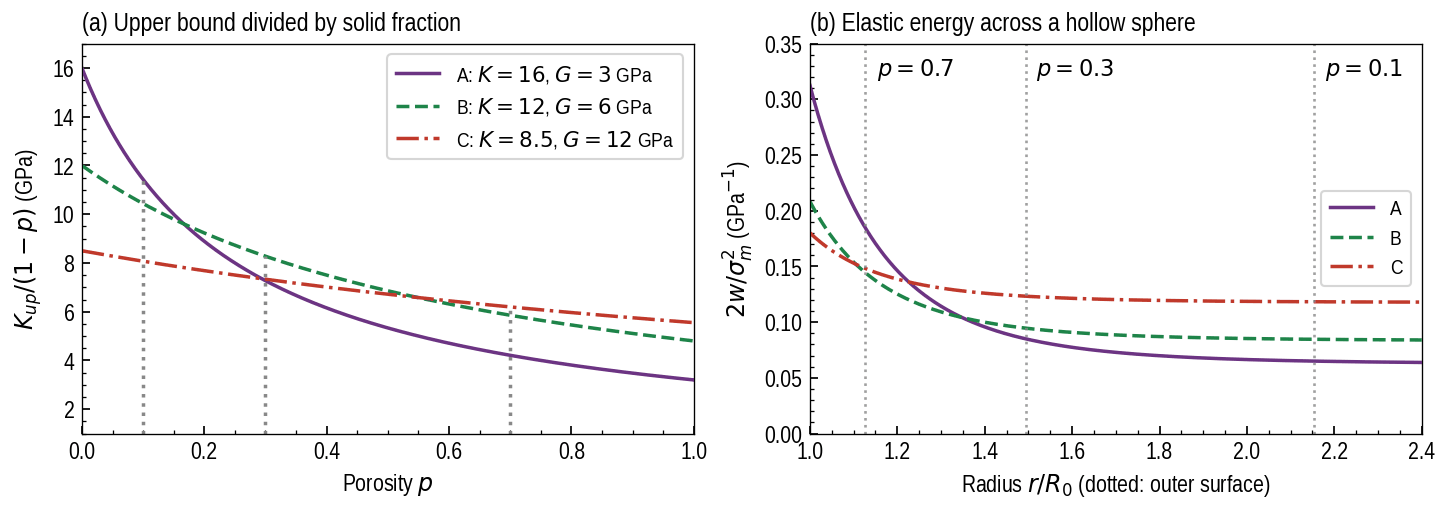

**Exercise.** Three hollow spheres have the same size, porosity $p=0.3$ and outer tension. Their model skeletons A, B and C are isotropic and linearly elastic, with bulk modulus $K$ and shear modulus $G$; the cavity, of radius $R_0$, is empty and traction-free. Each sphere's effective bulk modulus equals the upper bound $K_{up}$. The mean stress $\sigma_m$ is uniform in the shell and the same for all three; $w$ is the energy density.

Which skeleton has the lowest $w$ at the cavity wall? Which at the outer surface? Which sphere stores the least energy in total, and by roughly what percentage does it undercut the other two?

**Solution.** In panel (b), C is lowest at $r/R_0=1$, where shear is strongest and its large $G$ counts most. At the dotted line for $p=0.3$, A is lowest: shear energy has decayed as $r^{-6}$, leaving mainly the term $1/K$.

The total needs a volume average. Over the shell, $(R_0/r)^6$ averages to exactly $p$, so

$$\left\langle\frac{2w}{\sigma_m^2}\right\rangle=\frac1K+\frac{3p}{4G}=\frac{1-p}{K_{up}}.$$

This is the reciprocal of the height in panel (a). At $p=0.3$, B stands at about 8.3 GPa and the others near 7.3 GPa. Since $7.3/8.3\approx0.88$, B stores about 12% less energy, although it wins at neither surface.